# Chromium transport under a fixed phosphorus drive-in budget

**Statement.** A silicon wafer is held at constant absolute temperature $T$ for a time $t$. Phosphorus and chromium diffuse with

$$D(T)=D_0e^{-E_a/kT},\qquad D_m(T)=D_{m0}e^{-E_m/kT},$$

where $k$ is the Boltzmann constant and the prefactors and activation energies are positive constants. The dopant budget is $B=D(T)\,t$. If $B$ is fixed, the squared metal diffusion length $\Lambda=D_m(T)\,t$ is

$$\Lambda=B\,\frac{D_{m0}}{D_0}\,\exp\!\left(\frac{E_a-E_m}{kT}\right).$$

For $E_m<E_a$, a colder and longer hold with the same $B$ has a larger $\Lambda$. The comments below take up the statement phrase by phrase.

## Comment 1, on "squared diffusion length"

The convention here is $\ell_m=\sqrt{D_mt}$, without a factor 2. For metal released from a plane in an unbounded medium, the mean-square displacement along the normal is $\langle x^2\rangle=2\Lambda$. Route A derives this factor from the diffusion equation, and Route B uses it to translate jump counts into $\Lambda$.

## Comment 2, on "fixed budget"

Let the dopant diffusivity be independent of concentration, and let no dopant cross the surface during drive-in. The dopant concentration $C$ obeys $\partial C/\partial t=D(T)\,\partial^2C/\partial x^2$. With the new variable $b=D(T)\,t$ this becomes

$$\frac{\partial C}{\partial b}=\frac{\partial^2C}{\partial x^2}.$$

Neither the equation nor the no-flux condition contains $T$. Two holds that start from the same profile and end at the same $b=B$ therefore end with the same profile. This is the meaning of "the same dopant movement".

## Comment 3, Route A: diffusion equation and elimination of time

Let $M(x,t)$ be the metal concentration after release from the plane $x=0$, normalised to unit area. It obeys $\partial M/\partial t=D_m\,\partial^2M/\partial x^2$. Multiply by $x^2$ and integrate over all $x$. Two integrations by parts, with vanishing terms at infinity, give

$$\frac{d\langle x^2\rangle}{dt}=D_m\int_{-\infty}^{\infty}x^2\,\frac{\partial^2M}{\partial x^2}\,dx=2D_m\int_{-\infty}^{\infty}M\,dx=2D_m .$$

Since $\langle x^2\rangle=0$ at the start, $\langle x^2\rangle=2D_mt=2\Lambda$.

The budget fixes the hold time at each temperature:

$$t=\frac{B}{D(T)}=\frac{B}{D_0}\,e^{E_a/kT}.$$

Inserting this time into $\Lambda=D_mt$ gives

$$\Lambda=D_{m0}e^{-E_m/kT}\,\frac{B}{D_0}\,e^{E_a/kT}
=B\,\frac{D_{m0}}{D_0}\,e^{(E_a-E_m)/kT}.$$

The energy $E_a$ enters with a positive sign because it sets the length of the hold. The energy $E_m$ enters with a negative sign because it slows the metal.

## Comment 4, Route B: counting jumps

This route uses neither a diffusion equation nor a prescribed hold time. One dopant atom and one metal atom jump independently, as Poisson processes with rates

$$\Gamma_d=\nu_de^{-E_a/kT},\qquad \Gamma_m=\nu_me^{-E_m/kT}.$$

Their jump lengths are $s_d$ and $s_m$. Each jump has zero mean displacement, whatever the earlier jumps were, and its mean-square component along $x$ is one third of its squared length.

The run stops at the $N$th dopant jump. Cross terms between different jumps average to zero, so the dopant has $\langle x_d^2\rangle=Ns_d^2/3$. Setting this equal to $2B$ expresses the budget as a count:

$$B=\frac{Ns_d^2}{6}.$$

At any moment, the next jump of the pair belongs to the metal with probability $p=\Gamma_m/(\Gamma_m+\Gamma_d)$. The probability of $j$ metal jumps before the next dopant jump is $(1-p)p^j$. The mean number is

$$\sum_{j=0}^{\infty}j(1-p)p^j=\frac{p}{1-p}=\frac{\Gamma_m}{\Gamma_d}.$$

The $N$ intervals between dopant jumps contribute equally, so the metal makes $N\Gamma_m/\Gamma_d$ jumps on average. The stopping rule depends on the dopant alone and leaves the directions of the metal jumps unbiased. Hence

$$2\Lambda=\langle x_m^2\rangle=\frac{s_m^2}{3}\,N\,\frac{\Gamma_m}{\Gamma_d},
\qquad
\Lambda=B\,\frac{s_m^2\nu_m}{s_d^2\nu_d}\,e^{(E_a-E_m)/kT}.$$

For a single atom, the mean-square displacement per unit time is $\Gamma s^2/3=2D$. The prefactors are therefore $D_0=\nu_ds_d^2/6$ and $D_{m0}=\nu_ms_m^2/6$. Their ratio turns the last expression into the stated result.

The mean duration of the run is $N/\Gamma_d$, and $D$ times this duration is $B$, in agreement with the definition of the budget. Averaging over runs with different $N$ extends the result to every positive $B$, because both $B$ and $\Lambda$ are linear in $N$.

## Comment 5, on what each route assumes

| Premise | Route A | Route B |
|---|---|---|
| Motion | Fick's law with concentration-independent diffusivities | independent Poisson jumps without directional correlation |
| Budget | product $D(T)t$ | mean number of dopant jumps |
| Prefactors | given constants | built from attempt rates and jump lengths |
| Step that gives the ratio | elimination of the hold time | mean number of metal jumps per dopant jump |

Both routes assume a constant temperature, Arrhenius laws with constant parameters, and no influence of one species on the motion of the other. Both leave the heating and cooling ramps out of the budget.

## Comment 6, on "longer at lower temperature"

Differentiation at fixed $B$ gives

$$\frac{d\ln t}{dT}=-\frac{E_a}{kT^2},\qquad
\frac{d\ln\Lambda}{dT}=-\frac{E_a-E_m}{kT^2}.$$

Cooling lengthens the hold because $E_a>0$. It raises $\Lambda$ if $E_m<E_a$, leaves $\Lambda$ unchanged if $E_m=E_a$, and lowers it if $E_m>E_a$. The prefactor ratio scales $\Lambda$ but does not affect the direction of this change.

Eliminating $T$ between two holds with equal budgets gives the price in time:

$$\frac{\Lambda_2}{\Lambda_1}=\left(\frac{t_2}{t_1}\right)^{1-E_m/E_a}.$$

For $0<E_m<E_a$ the exponent lies between 0 and 1. Metal transport then rises with the hold time, but less than in proportion to it.

## Comment 7, on "transports more metal to a gettering layer"

A larger $\Lambda$ means more captured metal once the sink is specified. Let the wafer occupy $0<x<W$, with a perfect gettering plane at $x=0$ and no metal flux at $x=W$. At the start all the metal is dissolved, with uniform concentration $M_0$. It stays dissolved until it is captured, and the sink releases none.

With $\Lambda$ as the variable, the metal obeys $\partial M/\partial\Lambda=\partial^2M/\partial x^2$. The boundary conditions select $\sin q_nx$ with $q_n=(2n+1)\pi/(2W)$ and $n=0,1,2,\dots$. Projecting the uniform start onto these functions gives

$$M=M_0\sum_{n=0}^{\infty}\frac{4}{(2n+1)\pi}\,\sin(q_nx)\,e^{-q_n^2\Lambda}.$$

The average of $\sin q_nx$ over the wafer is $2/[(2n+1)\pi]$. The captured fraction is one minus the remaining fraction:

$$G(\Lambda)=1-\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\,e^{-q_n^2\Lambda}.$$

For $\Lambda>0$ its derivative is

$$\frac{dG}{d\Lambda}=\frac{2}{W^2}\sum_{n=0}^{\infty}e^{-q_n^2\Lambda}>0 .$$

Thus, under these sink conditions, the recipe with the larger $\Lambda$ captures more metal.

## Comment 8, two recipes with one budget

The following numbers belong to a model wafer with assumed diffusion parameters. For the dopant, which plays the part of phosphorus, $D_0$ is 4 cm²/s and $E_a$ is 3.6 eV. For the metal, which plays the part of chromium, $D_{m0}$ is 0.01 cm²/s and $E_m$ is 1.0 eV. The wafer thickness is 0.7 mm. The hot recipe sets the budget, and the cold recipe receives the hold time that reproduces it.

| Quantity | Hot recipe | Cold recipe |
|---|---:|---:|
| $T$ (K) | 1350 | 1250 |
| $t$ (s) | 600 | 7130 |
| $\sqrt B$ (nm) | 93.4 | 93.4 |
| $\Lambda$ (mm²) | 0.111 | 0.663 |
| captured fraction $G$ | 0.536 | 0.971 |

The hold time rises by a factor of 11.9, while the metal diffusivity falls by a factor of 1.99. Their quotient is the gain in $\Lambda$, a factor of 5.98.

## Comment 9, from a capture target to a recipe

Because $G$ increases with $\Lambda$, a target fraction between 0 and 1 fixes one value $\Lambda_*$. For $E_m<E_a$ and $\Lambda_*D_0>BD_{m0}$, solving the result for temperature gives

$$T_*=\frac{E_a-E_m}{k\ln\!\left[\Lambda_*D_0/(BD_{m0})\right]},\qquad
t_*=\frac{B}{D_0}\,e^{E_a/kT_*}.$$

In the model wafer, a target of 0.9 requires $\Lambda_*$ of 0.416 mm². With the budget of the table, the recipe is 1275 K for 3740 s. Any colder hold with the same budget exceeds the target, at the cost of a longer time.

At a fixed dopant budget a colder hold captures more metal, whereas at a fixed hold time it captures less. The plot shows the captured fraction $G$ against the hold temperature for the model wafer of thickness 0.7 mm, once with $\sqrt B$ held at 93.4 nm and once with $t$ held at 600 s. The two curves cross at the hot recipe, 1350 K, and only the fixed-budget curve reaches the target in the range shown, at $T_*$.

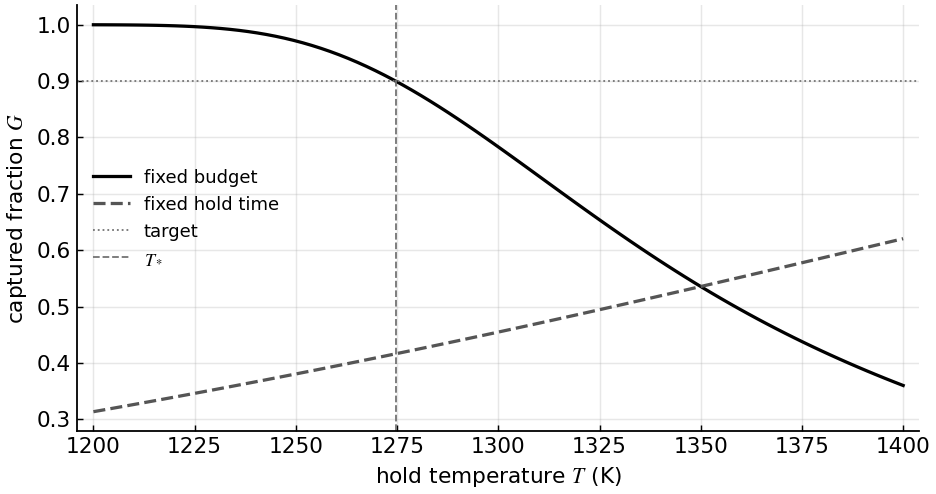

## Comment 10, on a temperature that varies

For a program $T(t')$ of duration $t$, the budget and the metal transport become integrals over time. Writing $D_m=(D_m/D)\,D$ inside the second integral gives

$$B=\int_0^tD\,dt',\qquad
\Lambda=\int_0^t\frac{D_{m0}}{D_0}\,e^{(E_a-E_m)/kT(t')}\,D\,dt'.$$

Each portion of budget is thus weighted by the diffusivity ratio at the temperature where it is spent. If $E_m<E_a$ and the temperature never falls below $T_{\min}$, this weight is largest at $T_{\min}$, so

$$\Lambda\le B\,\frac{D_{m0}}{D_0}\,e^{(E_a-E_m)/kT_{\min}}.$$

A constant hold at $T_{\min}$ reaches the bound. Among programs with the same dopant budget and the same lowest permitted temperature, it gives the largest metal transport.